SOLUTION KEY: SHIFT OF ONE STRING MODE BY ANOTHER

Question
A model silicon carbide nanostring of length L = 100 µm is held at both ends. Its assumed parameters are Young's modulus E = 400 GPa, tensile stress σ = 1 GPa and density ρ = 3200 kg/m³. The section is A. The in-plane displacement is w = Σⱼ qⱼ(t) φⱼ(x) with φⱼ = sin(jπx/L), so the amplitude aⱼ is the displacement at an antinode. Mode m = 2 vibrates at aₘ = 50 nm, and mode n = 3 has vanishing amplitude. Find the shift of fₙ = ωₙ/2π to first order in aₘ². Take uniform tension along the string, small slopes, no bending stiffness and no damping.

Starting point
Iⱼ = ∫₀ᴸ (dφⱼ/dx)² dx = j²π²/(2L)
Mₙ = ρAL/2, ωₙ² = σA Iₙ/Mₙ
Stretching adds the tension (EA/2L) ∫₀ᴸ (dw/dx)² dx. The slopes of different modes are orthogonal, so
(1) Mₙ q̈ₙ + [σA Iₙ + (EA/2L) Iₙ Σⱼ Iⱼ qⱼ²] qₙ = 0.

WRONG ATTEMPT (its answer is wrong)
W1. The coupling term in (1) is κ qₘ² qₙ, with κ = EA Iₙ Iₘ/(2L).
W2. A cubic term κq³ shifts a Duffing oscillator by 3κa²/(8Mω), so this coefficient is used with a = aₘ.
W3. Δωₙ = 3EA Iₙ Iₘ aₘ²/(16 L Mₙ ωₙ), which gives Δfₙ = 3100 Hz. (Wrong.)

Symptom
Since ωₙ ∝ √σ, the shift in W3 requires a steady stress rise of 2σ Δωₙ/ωₙ = 0.740 MPa. The mean stress that mode m adds is E Iₘ aₘ²/(4L) = 0.493 MPa. The two disagree by a factor 3/2.

Faulty line: W2
The Duffing coefficient rests on cos³θ = (3/4) cos θ + (1/4) cos 3θ, which needs the same phase θ in all three factors. In qₘ² qₙ two factors oscillate at ωₘ and one at ωₙ.

Mended derivation
Put qₘ = aₘ cos ωₘt into (1) and drop qₙ³, because mode n has vanishing amplitude. Then
qₘ² = aₘ²/2 + (aₘ²/2) cos 2ωₘt.
Multiplied by qₙ, the oscillating part gives forces at |ωₙ ± 2ωₘ|. With ωₘ : ωₙ = 2 : 3 these frequencies are 7ωₙ/3 and ωₙ/3. Neither equals ωₙ, so this part gives no first-order shift. The constant part adds the stiffness
Δk = EA Iₙ Iₘ aₘ²/(4L),
and Δωₙ = Δk/(2Mₙωₙ) yields

Δωₙ = EA Iₙ Iₘ aₘ²/(8 L Mₙ ωₙ).

Inserting Iₘ, Mₙ and ωₙ² gives
Δfₙ/fₙ = m²π² E aₘ²/(16 σL²).
With fₙ = (n/2L)√(σ/ρ) = 8.39 MHz, the answer is Δfₙ = 2070 Hz.

Check against the self-shift
For mode n vibrating alone, (1) contains the true cubic term EA Iₙ² qₙ³/(2L), and the Duffing formula gives 3EA Iₙ² aₙ²/(16 L Mₙ ωₙ). Setting m = n in the cross-mode formula gives 2/3 of this. The missing third comes from the tension oscillating at 2ωₙ, which multiplies qₙ to give a force at ωₙ itself.

Size of the error
The attempt overstates the shift by 1030 Hz, half of the correct value.

Amplitude aₘ of mode m = 2 is varied in the plot of Δfₙ from the mended derivation and from W3, with L = 100 µm, E = 400 GPa, σ = 1 GPa and ρ = 3200 kg/m³ held fixed. Both shifts grow as aₘ², so the gap between the curves widens with amplitude but is always half of the correct shift.

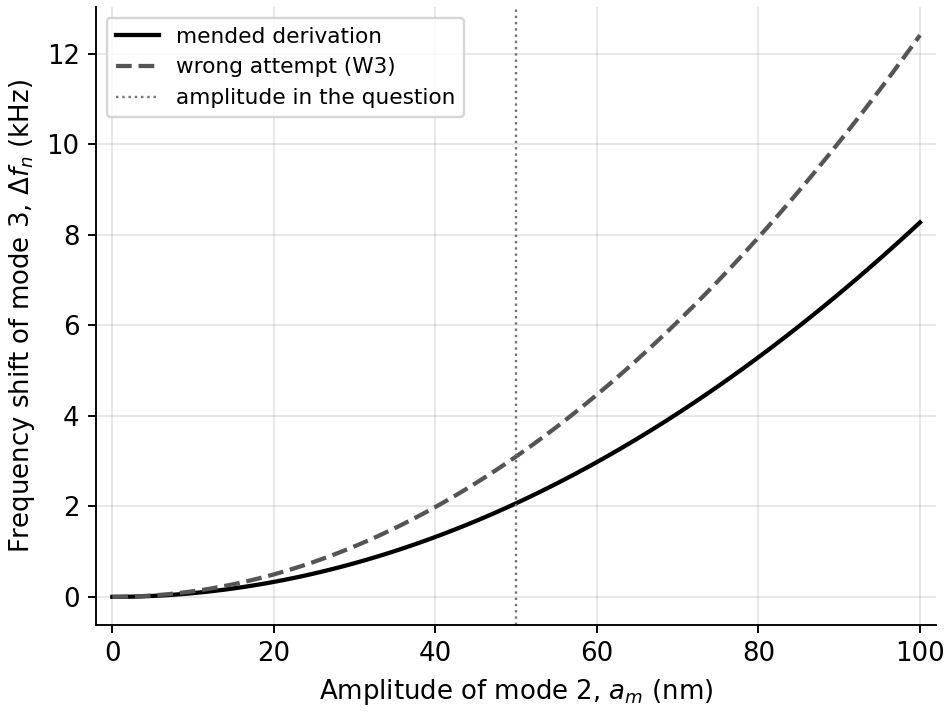

